# Why a 1 % mirror vanishes before its stop band

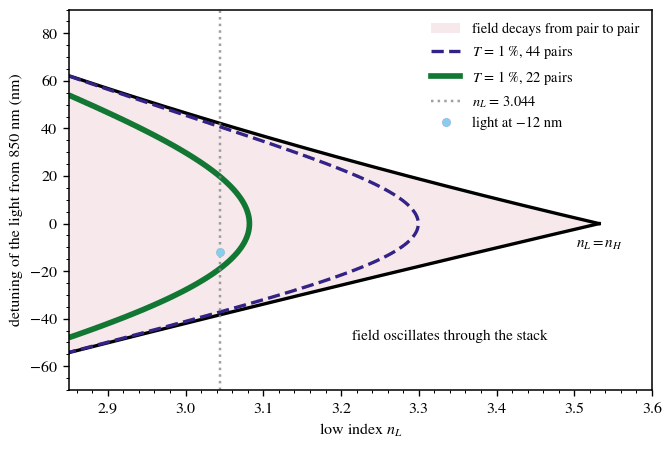

Consider $N$ lossless, dispersion-free quarter-wave pairs at normal incidence, with high index $n_H=3.532$ and fixed outer media of indices $n_0$ (incident) and $n_s$ (exit).

**Claim.** If $N$ pairs reach transmission $T=1\,\%$ at zero detuning for $n_L=a$, then $2N$ pairs reach it for $n_L=\sqrt{a\,n_H}$.

**Proof.** A quarter-wave layer of index $n$ turns the admittance $Y$ behind it into $n^2/Y$. After $N$ pairs,

$$Y=n_s\left(\frac{n_L}{n_H}\right)^{2N},\qquad T=\frac{4n_0Y}{(n_0+Y)^2}.$$

Fixing $T$ on the branch $n_L<n_H$ therefore fixes $(n_L/n_H)^N$. Doubling $N$ takes the square root of the index ratio. ∎

**Test.** Read $n_L$ where the green curve turns back at zero detuning, multiply by 3.532 and take the root. The result lands on the turning point of the dashed curve, within reading accuracy. Repeating the step from there predicts 3.41 for 88 pairs.

Each doubling halves $\ln(n_H/n_L)$ at the tip but never makes it zero. Decay per pair needs only $n_L\ne n_H$, so the shaded wedge survives up to equality; 1 % transmission needs a fixed total decay, which a finite stack loses earlier.

The calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
